# Resistance of a circular transmission-line structure

## The problem

A Ni-based contact on an n-type 4H-SiC epilayer is modelled as follows. The metal forms a disc of radius $a$. A bare ring of epilayer surrounds it, and a second contact begins at radius $b$ and extends outwards without limit.

**Premises**

- The epilayer is a thin sheet, insulated from below, with the same sheet resistance $R_s$ under the metal and in the gap.
- Each metal area is an equipotential.
- The interface is ohmic: the current density through it is the local voltage across it divided by the specific contact resistivity $\rho_c$, which is the same for both contacts.

**Data**

| Quantity | Value |
|---|---|
| Disc radius $a$ | 10 µm |
| Inner radius of the outer contact $b$ | 15 µm |
| Sheet resistance $R_s$ (assumed) | 500 Ω |
| Resistance reading $R$ between the two metals | 105 Ω |
| Current $I$, from disc to outer contact | 1 mA |

The reading is an exercise value, so the results describe this model contact.

**Tasks**

1. Derive $R$ in terms of $R_s$, $a$, $b$ and the transfer length $L_T=\sqrt{\rho_c/R_s}$.
2. Find $L_T$ and $\rho_c$.
3. Find the three voltage drops, and the ratio of the interface current density at the disc's edge to that at its centre.
4. Predict the resistance when the outer contact begins at 30 µm instead. What sheet resistance would you infer if you credited the whole change in $R$ to the gap?
5. Find the $\rho_c$ that results if both contact edges are treated as straight.

## Solution

### 1. The formula

Let $\phi(r)$ be the potential of the epilayer and $I(r)$ the outward current that the sheet carries across the circle of radius $r$. Ohm's law in the sheet gives

$$I(r)=-\frac{2\pi r}{R_s}\frac{d\phi}{dr}.$$

**Pause and predict.** Under the disc, does $I(r)$ stay constant, grow or shrink as $r$ increases?

It grows, because the metal feeds current into the sheet. Let the disc be at potential $V_a$ and put $u=V_a-\phi$. A ring of width $dr$ has area $2\pi r\,dr$, so

$$\frac{dI}{dr}=\frac{2\pi r\,u}{\rho_c},\qquad I(r)=\frac{2\pi r}{R_s}\frac{du}{dr}.$$

Insert the second relation into the first:

$$\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)=\frac{u}{L_T^2}.$$

The solutions are the modified Bessel functions $I_0(r/L_T)$ and $K_0(r/L_T)$. (Bessel functions carry an index and an argument; the current $I$ has no index.)

**Pause and predict.** Which of the two survives under the disc?

The current $I(r)$ must vanish at $r=0$. For $K_0$ the product $r\,du/dr$ tends to a nonzero constant there, so $K_0$ drops out and $u=A\,I_0(r/L_T)$. With $I_0'=I_1$, the current leaving the disc region is

$$I=\frac{2\pi a}{R_s}\frac{A}{L_T}I_1(a/L_T).$$

Dividing $u(a)$ by $I$ removes the constant $A$:

$$R_{\rm disc}=\frac{u(a)}{I}=\frac{R_s}{2\pi}\,\frac{L_T}{a}\,\frac{I_0(a/L_T)}{I_1(a/L_T)}.$$

In the gap no current enters or leaves the sheet. Integrating Ohm's law at constant $I$ from $a$ to $b$ gives

$$R_{\rm gap}=\frac{\phi(a)-\phi(b)}{I}=\frac{R_s}{2\pi}\ln\frac ba.$$

Under the outer contact, at potential $V_b$, put $w=\phi-V_b$. Now the sheet loses current to the metal:

$$\frac{dI}{dr}=-\frac{2\pi r\,w}{\rho_c},\qquad I(r)=-\frac{2\pi r}{R_s}\frac{dw}{dr}.$$

Both signs have changed, so $w$ obeys the same differential equation as $u$.

**Pause and predict.** Which Bessel function do you keep this time?

The voltage $w$ must decay at large $r$, which selects $w=B\,K_0(r/L_T)$. With $K_0'=-K_1$, the current at $r=b$ is $I=(2\pi b/R_s)(B/L_T)K_1(b/L_T)$, and

$$R_{\rm outer}=\frac{w(b)}{I}=\frac{R_s}{2\pi}\,\frac{L_T}{b}\,\frac{K_0(b/L_T)}{K_1(b/L_T)}.$$

The three drops add up to $V_a-V_b$, hence

$$\boxed{R=\frac{R_s}{2\pi}\left[\ln\frac ba+\frac{L_T}{a}\frac{I_0(a/L_T)}{I_1(a/L_T)}+\frac{L_T}{b}\frac{K_0(b/L_T)}{K_1(b/L_T)}\right]}$$

The bracket is a pure number, so $R$ has the unit of $R_s$, the ohm.

### 2. Transfer length and contact resistivity

Set $x=a/L_T$ and $q=b/a$. The equation to solve is $f(x)=2\pi R/R_s$, with

$$f(x)=\ln q+\frac{I_0(x)}{x\,I_1(x)}+\frac{K_0(qx)}{qx\,K_1(qx)}.$$

**Pause and predict.** Could two different transfer lengths give the same reading?

Differentiate the two contact terms, using $(xI_1)'=xI_0$ and $(yK_1)'=-yK_0$:

$$\frac{d}{dx}\frac{I_0}{xI_1}=\frac{I_1^2-I_0^2}{x\,I_1^2},\qquad
\frac{d}{dy}\frac{K_0}{yK_1}=\frac{K_0^2-K_1^2}{y\,K_1^2}.$$

The integral forms

$$I_0(x)-I_1(x)=\frac1\pi\int_0^\pi e^{x\cos\theta}(1-\cos\theta)\,d\theta,$$

$$K_1(y)-K_0(y)=\int_0^\infty e^{-y\cosh t}(\cosh t-1)\,dt$$

are positive for positive arguments. Both derivatives are therefore negative, $f$ falls steadily with $x$, and the reading fixes a single $L_T$.

The target value is 2π × 105 Ω / (500 Ω) = 1.319. Trial values bracket it:

| $x$ | $f(x)$ |
|---|---|
| 1 | 3.160 |
| 2 | 1.410 |
| 3 | 1.018 |

The root lies between 2 and 3. Refining it numerically gives $x$ = 2.153, so

- $L_T=a/x$ = 10 µm / 2.153 = **4.64 µm**
- $\rho_c=R_sL_T^2$ = 500 Ω × (4.64 µm)² = **1.08 × 10⁻⁴ Ω cm²**

**Check by heat.** Under the disc, the interface produces the power $u^2/\rho_c$ per area and the sheet produces $(du/dr)^2/R_s$ per area. The product rule gives

$$\frac{d}{dr}\big[u\,I(r)\big]=2\pi r\left[\frac{u^2}{\rho_c}+\frac{1}{R_s}\left(\frac{du}{dr}\right)^2\right],$$

so the heat under the disc integrates to $u(a)I$. In the same way the heat under the outer contact is $w(b)I$. Numerical integration of the heat over disc, gap and outer contact gives 0.105 mW, in agreement with $I^2R$ = 0.105 mW.

### 3. Voltage drops and crowding

**Pause and predict.** The two contacts have the same $\rho_c$. Which one takes the larger voltage?

The disc does, on two counts: $1/a$ exceeds $1/b$, and $I_0/I_1>1$ while $K_0/K_1<1$. Multiplying each resistance by 1 mA gives

| Part | Resistance | Voltage drop |
|---|---|---|
| Disc | 51.2 Ω | 51.2 mV |
| Gap | 32.3 Ω | 32.3 mV |
| Outer contact | 21.5 Ω | 21.5 mV |

The interface current density under the disc is $u/\rho_c$, which is proportional to $I_0(r/L_T)$. Since $I_0(0)=1$, the edge-to-centre ratio is $I_0(a/L_T)$ = **2.54**. The current crowds towards the edge of the disc.

### 4. A wider gap

**Pause and predict.** Moving the outer contact away lengthens the path through the gap. What happens to the outer contact's own resistance?

It falls, since $K_0/(yK_1)$ decreases with $y=b/L_T$. The two effects compete. Add the derivative from part 2 to that of the logarithm, $1/y$, and multiply by $y$:

$$\frac{\partial R}{\partial\ln b}=\frac{R_s}{2\pi}\left[1+\frac{K_0^2-K_1^2}{K_1^2}\right]=\frac{R_s}{2\pi}\left[\frac{K_0(b/L_T)}{K_1(b/L_T)}\right]^2.$$

This is positive, so $R$ rises. It is also smaller than $R_s/2\pi$, so $R$ rises less than the gap term alone.

For the new radius $b'$ = 30 µm the three parts are

- disc, unchanged: 51.2 Ω
- gap: 87.4 Ω
- outer contact: 11.5 Ω

The predicted resistance is **150 Ω**. Crediting the whole change to the gap gives the apparent sheet resistance

$$R_s^{\rm app}=\frac{2\pi\,[R(b')-R(b)]}{\ln(b'/b)},$$

which is **409 Ω**, below the model's 500 Ω, as the slope formula requires.

### 5. Treating the edges as straight

For $a\gg L_T$ and $b\gg L_T$ both Bessel ratios tend to 1, and the formula becomes that of two straight edges with lengths $2\pi a$ and $2\pi b$:

$$R\approx\frac{R_s}{2\pi}\left[\ln\frac ba+L_T\left(\frac1a+\frac1b\right)\right].$$

**Pause and predict.** Applied to the present reading, will this version give too large or too small an $L_T$?

At the transfer length found in part 2, $I_0/I_1$ = 1.39 and $K_0/K_1$ = 0.873. Replacing both by 1 lowers the disc term and raises the outer term. The disc term changes by more, so the straight-edge sum falls short of the reading, and a longer $L_T$ must make up the difference. Solving for it,

$$L_T^{\rm str}=\frac{2\pi R/R_s-\ln(b/a)}{1/a+1/b},$$

which equals 5.48 µm. The corresponding contact resistivity is $R_s(L_T^{\rm str})^2$ = **1.50 × 10⁻⁴ Ω cm²**, which is 1.39 times the value from the full formula.

Treating the edges as straight replaces the full curve of $R$ against $L_T$ by a straight line; both are plotted for $a$ = 10 µm, $b$ = 15 µm and $R_s$ = 500 Ω. The two nearly coincide at small $L_T$, but the line falls further below the full curve as $L_T$ grows. It therefore reaches the reading of 105 Ω only at 5.48 µm, whereas the full curve reaches it at 4.64 µm.

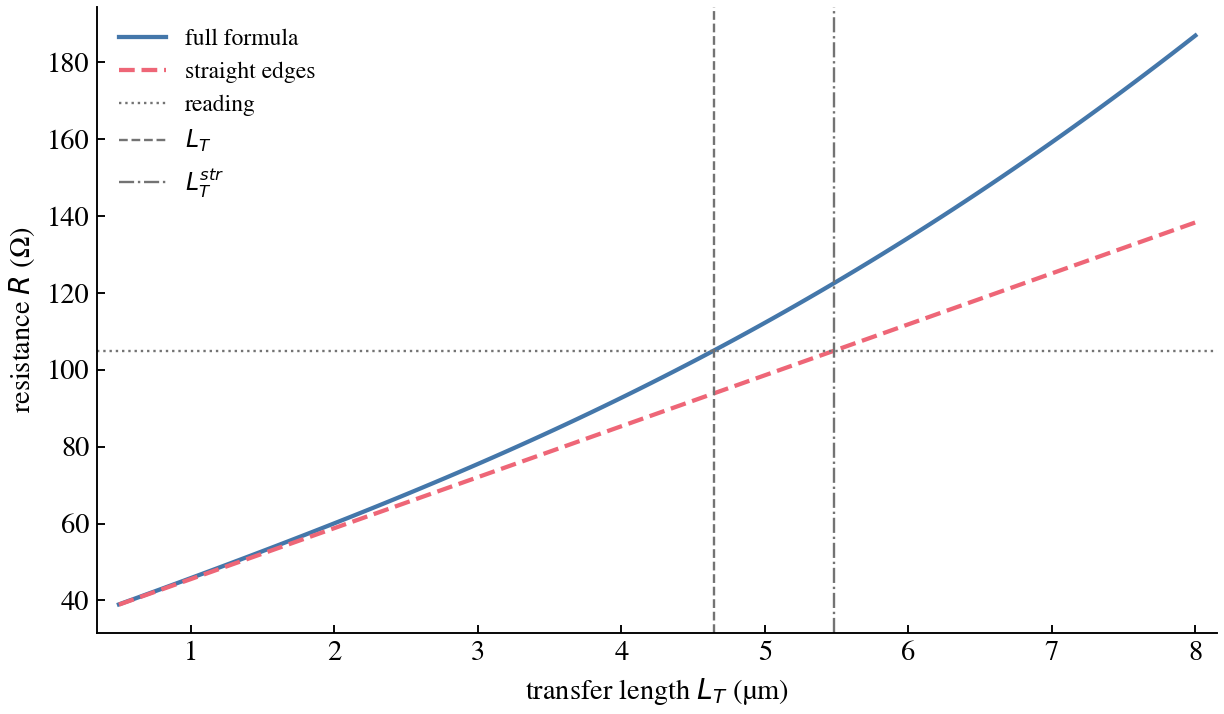

